Question: How much can a transparent cap change the laser power absorbed by a wafer?

I want to anneal an implanted GaAs wafer with a 532 nm laser at normal incidence, without melting it. The wafer carries an aluminium oxide cap, which I treat as transparent. If the cap absorbs nothing, why should its thickness affect the heating? Between which limits does the absorptance move as the thickness changes, and at which thicknesses are they reached? I would also like to understand how an absorptance can be written in terms of real refractive indices, with no absorption coefficient in it. Can this be derived from Maxwell's equations?

Answer

The film changes the heating by changing the reflected power: whatever is not reflected crosses the lossless film and is absorbed in the opaque substrate. For a film of index nf and thickness d on a weakly absorbing substrate of index ns, at vacuum wavelength λ, the absorptance moves between

A_H = 4·ns/(1 + ns)²  at half-wave optical thickness, nf d = 0, λ/2, λ, …

A_Q = 4 nf² ns/(nf² + ns)²  at quarter-wave optical thickness, nf d = λ/4, 3λ/4, …

The quarter-wave value is the larger one when 1 < nf < ns. The derivation below keeps the extinction coefficient of the substrate throughout, so it gives both these limits and the corrections to them.

1. Premises and conventions

(a) The ambient, of index 1, fills z < 0. The film fills 0 < z < d and the substrate fills z > d. The interfaces are flat, parallel and abrupt, and carry no free surface charge or current.

(b) All three media are linear, homogeneous, isotropic and non-magnetic. Their optical constants do not change during the irradiation.

(c) The light is a monochromatic plane wave travelling along +z, with its electric field along x and its magnetic field along y. Fields are the real parts of complex amplitudes times exp(−iωt), and k₀ = ω/c = 2π/λ.

(d) The film is lossless: its index nf is real, and nf > 1.

(e) The substrate has the complex index N = ns + iκ, with ns > 1 and κ > 0. It is opaque, which here means that it is treated as semi-infinite and that no wave returns from its depth.

The absorptance A is the power absorbed per unit area divided by the incident intensity I₀.

2. Field equations and energy flux

Write E for the x component of the electric field. Write h = Z₀H for the y component of the magnetic field multiplied by the vacuum impedance Z₀ = √(μ₀/ε₀), so that E and h have the same unit. In a medium of index m, Faraday's law and the Ampère–Maxwell law reduce to

dE/dz = i k₀ h,  dh/dz = i k₀ m² E.  (1)

Both fields are tangential to the interfaces, so by premise (a) both are continuous there. Substitution shows that (1) is solved by a forward wave, E ∝ exp(i k₀ m z) with h = mE, and by a backward wave, E ∝ exp(−i k₀ m z) with h = −mE.

The time-averaged Poynting flux along z is

S = Re(E h*)/(2Z₀),  (2)

where the star denotes complex conjugation. Differentiating the product with the help of (1) gives

d(E h*)/dz = i k₀ |h|² − i k₀ (m²)* |E|².

The first term is imaginary and drops out of the real part. The second has the real part −k₀ Im(m²) |E|². The power absorbed per unit volume is therefore

q = −dS/dz = k₀ Im(m²) |E|²/(2Z₀).  (3)

In the film m² is real, so q = 0 and the flux has the same value at both of its faces. In the substrate Im(m²) = 2·ns κ, which is positive.

3. The field in the substrate

Let s = z − d be the depth below the buried interface, and let Es be the electric field at s = 0. By premise (e) the substrate contains the forward wave alone:

E = Es exp(i k₀ N s),  h = N E.  (4)

Then |E|² = |Es|² exp(−αs), with the absorption coefficient

α = 2 k₀ κ = 4πκ/λ.

Inserting this in (3) gives

q(s) = [ns |Es|²/(2Z₀)] α exp(−αs).  (5)

The integral of α exp(−αs) from s = 0 to infinity equals 1 for every α > 0. The absorbed power per unit area is thus ns |Es|²/(2Z₀). An incident wave of amplitude E₀ has the intensity I₀ = |E₀|²/(2Z₀), so

A = ns |Es/E₀|²,  q(s) = A I₀ α exp(−αs).  (6)

This is why the absorption coefficient can drop out. A smaller α spreads the heat over a proportionally greater depth, and the total remains equal to the flux that entered. Equation (6) also shows that the film changes the strength of the heat source and leaves its depth profile unchanged.

4. Carrying the field through the film

At z = d continuity requires E = Es and h = N Es. The solution of (1) with m = nf that takes these values is

E(z) = Es [cos ψ − i (N/nf) sin ψ],

h(z) = Es [N cos ψ − i nf sin ψ],  (7)

where ψ = k₀ nf (d − z). To verify it, use dψ/dz = −k₀ nf. The derivative of the first line is Es k₀ (nf sin ψ + i N cos ψ), which is i k₀ h. The derivative of the second is Es k₀ (nf N sin ψ + i nf² cos ψ), which is i k₀ nf² E. At ψ = 0 both lines give the required values.

At the top of the film, ψ equals the phase thickness

δ = 2π nf d/λ.

A quarter-wave film has δ = π/2 and a half-wave film has δ = π.

In the ambient there are the incident wave and a reflected wave of amplitude rE₀. At z = 0 they give E = E₀(1 + r) and h = E₀(1 − r). Matching to (7) yields

E₀(1 + r) = Es [cos δ − i (N/nf) sin δ],

E₀(1 − r) = Es [N cos δ − i nf sin δ].  (8)

The sum of these equations is 2E₀ = Es D and their difference is 2rE₀ = Es C, where

D = (1 + N) cos δ − i (nf + N/nf) sin δ,

C = (1 − N) cos δ + i (nf − N/nf) sin δ.  (9)

Hence Es/E₀ = 2/D and r = C/D, and (6) becomes

A = 4·ns/|D|².  (10)

Energy conservation follows from the same equations. Call the two square brackets in (8) B₁ and B₂, so that D = B₁ + B₂ and C = B₁ − B₂. Then |D|² − |C|² = 4 Re(B₁B₂*). In the product B₁B₂* the terms containing sin δ cos δ are imaginary, and the rest is N* cos²δ + N sin²δ, whose real part is ns. So |D|² − |C|² = 4·ns, and division by |D|² gives A = 1 − |r|². In particular, A cannot exceed 1.

5. The absorptance at any thickness

With N = ns + iκ, the real and imaginary parts of D are

Re D = (1 + ns) cos δ + (κ/nf) sin δ,

Im D = κ cos δ − (nf + ns/nf) sin δ.

Square and add them. The coefficient of 2 sin δ cos δ is κ(1 + ns)/nf − κ(nf + ns/nf), in which the terms with ns cancel and leave −κ(nf² − 1)/nf. The result is

A = 4·ns/(P cos²δ + Q sin²δ − 2K sin δ cos δ),  (11)

with

P = (1 + ns)² + κ²,

Q = [(nf² + ns)² + κ²]/nf²,

K = κ (nf² − 1)/nf.  (12)

Equation (11) holds for every κ > 0 under premises (a) to (e). It is unchanged when δ increases by π, so the absorptance is periodic in the film thickness, with period λ/(2nf). In particular, a half-wave film gives the same absorptance as the bare substrate.

When P − Q is expanded, the terms 2·ns cancel and the remainder factorises:

P − Q = (nf² − 1)(|N|² − nf²)/nf²,  (13)

where |N|² = ns² + κ².

6. Weak absorption: the two limits

Weak absorption means the limit κ → 0, taken with the substrate kept semi-infinite, so that the entering flux is still absorbed in full. In this limit K vanishes, P tends to (1 + ns)² and Q tends to (nf² + ns)²/nf². The reciprocal of (11) becomes

1/A = cos²δ/A_H + sin²δ/A_Q,  (14)

with

A_H = 4·ns/(1 + ns)²,  A_Q = 4 nf² ns/(nf² + ns)².  (15)

The weights cos²δ and sin²δ are non-negative and add up to 1. Thus 1/A is a weighted mean of 1/A_H and 1/A_Q, and A lies between A_H and A_Q at every thickness. It equals A_H where sin δ = 0, that is, at half-wave optical thickness. It equals A_Q where cos δ = 0, at quarter-wave optical thickness. Between neighbouring points of these two kinds sin²δ is monotonic, and so is A. This proves the result stated at the start.

To find which limit is the upper one, divide (13) by 4·ns and let κ → 0:

1/A_H − 1/A_Q = (nf² − 1)(ns² − nf²)/(4·ns nf²).  (16)

For 1 < nf < ns the right side is positive, and the quarter-wave film raises the absorptance above the bare value. For nf > ns it is negative, and the quarter-wave film lowers the absorptance. For nf = ns the buried interface disappears optically and the thickness has no effect.

The swing, expressed as a ratio, is

G₀ = A_Q/A_H = nf² (1 + ns)²/(nf² + ns)².  (17)

From (15) one also finds

1 − A_Q = (ns − nf²)²/(ns + nf²)².

A quarter-wave film with nf = √ns therefore gives complete absorption. For a given substrate this choice makes G₀ as large as it can be, namely (1 + ns)²/(4·ns).

7. What a finite extinction coefficient changes

From here on take 1 < nf < ns, so that P > Q and K > 0. At the half-wave and quarter-wave thicknesses the cross term of (11) vanishes, and

A(δ = π) = 4·ns/P = A_H/[1 + κ²/(1 + ns)²],

A(δ = π/2) = 4·ns/Q = A_Q/[1 + κ²/(nf² + ns)²].  (18)

The cross term has a non-zero slope at these points, so the extremes lie elsewhere. To locate them, rewrite the denominator of (11) with double angles:

|D|² = (P + Q)/2 + [(P − Q)/2] cos 2δ − K sin 2δ.

Define M = (P + Q)/2, and define W > 0 and φ by W cos φ = (P − Q)/2 and W sin φ = K. The addition theorem for the cosine then gives

A = 4·ns/[M + W cos(2δ + φ)].  (19)

By (12) and (13), the angle φ lies between 0 and π/2 and satisfies

tan φ = 2κ nf/(|N|² − nf²).  (20)

The absorptance is greatest where the cosine is −1 and least where it is +1. The first maximum and the first minimum at positive thickness are at 2δ + φ = π and 2δ + φ = 2π, that is, at

d_max = λ/(4nf) − Δ,  d_min = λ/(2nf) − Δ,  Δ = φλ/(4π nf).  (21)

Both are shifted towards thinner films by the same amount Δ. The denominators there are M − W and M + W. Now M = Q + W cos φ = P − W cos φ, and W(1 − cos φ) = K tan(φ/2), so

A_max = 4·ns/[Q − K tan(φ/2)],

A_min = 4·ns/[P + K tan(φ/2)].  (22)

For small κ at fixed indices, the leading terms are

φ ≈ 2κ nf/(ns² − nf²),  K tan(φ/2) ≈ κ² (nf² − 1)/(ns² − nf²).

The positions of the extremes therefore move at first order in κ. Their heights depart from (15) at second order, because P, Q and K tan(φ/2) all change as κ² to leading order.

The thickness tolerance around the maximum follows from (19) as well. Put d = d_max + u. The cosine becomes −1 + 2 sin²(2π nf u/λ). With the swing G = A_max/A_min = (M + W)/(M − W), one has 2W/(M − W) = G − 1, and hence

A = A_max/[1 + (G − 1) sin²(2π nf u/λ)].  (23)

For a chosen fraction η smaller than 1 − 1/G, the absorptance stays at or above (1 − η) A_max in the interval |u| ≤ u₁, where

u₁ = [λ/(2π nf)] arcsin √(η/[(1 − η)(G − 1)]).  (24)

8. The same result as interference

Writing the sine and cosine in (9) as exponentials gives

2 nf D = (1 + nf)(nf + N) exp(−iδ) + (1 − nf)(nf − N) exp(iδ),

2 nf C = (1 − nf)(nf + N) exp(−iδ) + (1 + nf)(nf − N) exp(iδ).

Divide both by the first term of 2 nf D. With the Fresnel amplitudes of the two interfaces, r₁ = (1 − nf)/(1 + nf) and r₂ = (nf − N)/(nf + N), the reflection amplitude is

r = [r₁ + r₂ exp(2iδ)]/[1 + r₁r₂ exp(2iδ)].  (25)

Here r₁ is real and negative. Multiplying the numerator and denominator of r₂ by nf + N* gives

r₂ = −(|N|² − nf² + 2iκ nf)/|nf + N|² = −|r₂| exp(iφ),

with the angle φ of (20). The two terms in the numerator of (25) thus differ in phase by 2δ + φ, where 2δ comes from the round trip through the film and φ from the reflection at the absorbing substrate. At the absorptance maximum they oppose each other, and at the minimum they add. This interference is how a film that absorbs nothing controls the power entering the substrate.

9. Consequence for an anneal below the melting point

Add the following thermal premises. The absorbed power turns into heat where and when it is absorbed. Heat flows along the depth alone, with constant conductivity Λ and constant heat capacity per volume cv. The film stores no heat and the surface loses none. The intensity is I₀(t) = F p(t), where F is the fluence and p a pulse shape of unit time integral, and (6) is applied at each instant.

The temperature rise θ(s, t) then obeys

cv ∂θ/∂t = Λ ∂²θ/∂s² + A F p(t) α exp(−αs),  (26)

with θ = 0 before the pulse, ∂θ/∂s = 0 at s = 0, and θ → 0 at great depth. Dividing by AF gives a problem for θ/(AF) that contains neither the film nor the fluence. The peak rise is therefore A F g, with a factor g that is the same for every film thickness.

Suppose the anneal requires a peak rise of at least θa, and melting begins at a rise θm. Let the wafer carry separate regions whose film thicknesses include both d_min and d_max. The coolest region requires A_min F g ≥ θa, and the hottest requires A_max F g < θm. A fluence satisfying both exists if and only if

G < θm/θa.  (27)

10. Numerical illustration

Take a model of aluminium oxide on GaAs at λ = 532 nm. The photon energy is ħω = 2.33 eV. This exceeds the compiled GaAs band gap of 1.42 eV at 300 K (Wing, 2021), so interband absorption is energetically allowed. The optical constants are assumed parameters: nf = 1.7 for the film, and ns = 4.1 and κ = 0.3 for the substrate. The results that follow belong to this model.

The absorption depth is 1/α = 141 nm. The quarter-wave thickness is 78.2 nm and the half-wave thickness is 156.5 nm. The weak-absorption formulas (15) and (17) give

A_H = 0.6305,  A_Q = 0.9700,  G₀ = 1.538.

Over one period, the weak-absorption form (14) and the full form (11) compare as follows.

nf d = 0:  d = 0 nm;  (14) gives 0.6305;  (11) gives 0.6284

nf d = λ/8:  d = 39.1 nm;  (14) gives 0.7643;  (11) gives 0.7741

nf d = λ/4:  d = 78.2 nm;  (14) gives 0.9700;  (11) gives 0.9683

nf d = 3λ/8:  d = 117.4 nm;  (14) gives 0.7643;  (11) gives 0.7505

nf d = λ/2:  d = 156.5 nm;  (14) gives 0.6305;  (11) gives 0.6284

The two forms differ more at λ/8 and 3λ/8, where the first-order cross term of (11) acts, than at the other three points, where it vanishes.

Equation (20) gives φ = 0.0727 rad, so the extremes shift by Δ = 1.81 nm. From (21) and (22),

A_max = 0.9689 at d_max = 76.4 nm,

A_min = 0.6281 at d_min = 154.7 nm,

and the swing is G = 1.543. The weak-absorption value A_Q exceeds A_max by 0.11 % of that maximum, and A_H exceeds A_min by 0.39 % of that minimum.

How does the absorptance move between its limits as the cap thickens? The plot shows the full form (11), with κ = 0.3, and the weak-absorption form (14) against the film thickness d, for nf = 1.7, ns = 4.1 and λ = 532 nm. Both repeat every 156.5 nm: the weak-absorption curve swings exactly between A_H and A_Q, and the full curve follows it closely, with its extremes slightly lower and shifted by Δ = 1.81 nm towards thinner films.

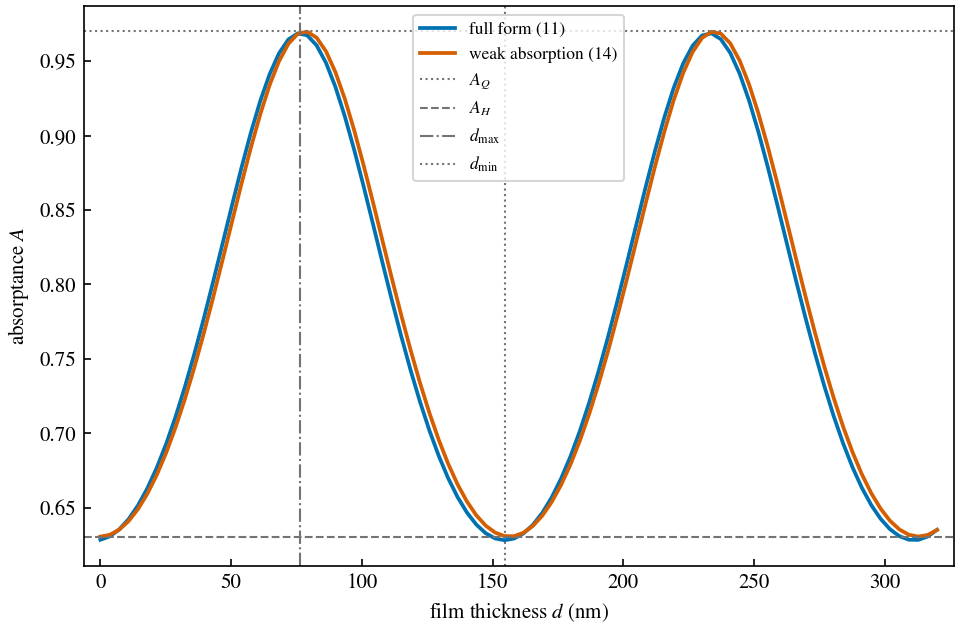

For an assumed required rise θa = 600 K, a fluence that just anneals the regions at d_min heats those at d_max by 926 K. By (27), the melting rise θm of the model must exceed this value if both regions are to be annealed without melting. A uniform cap of thickness d_max reaches a given temperature rise with 64.8 % of the fluence that the bare substrate needs. With η = 0.01 in (24), its absorptance, and with it the temperature rise, stays within that fraction of the maximum for thickness errors up to ±6.8 nm.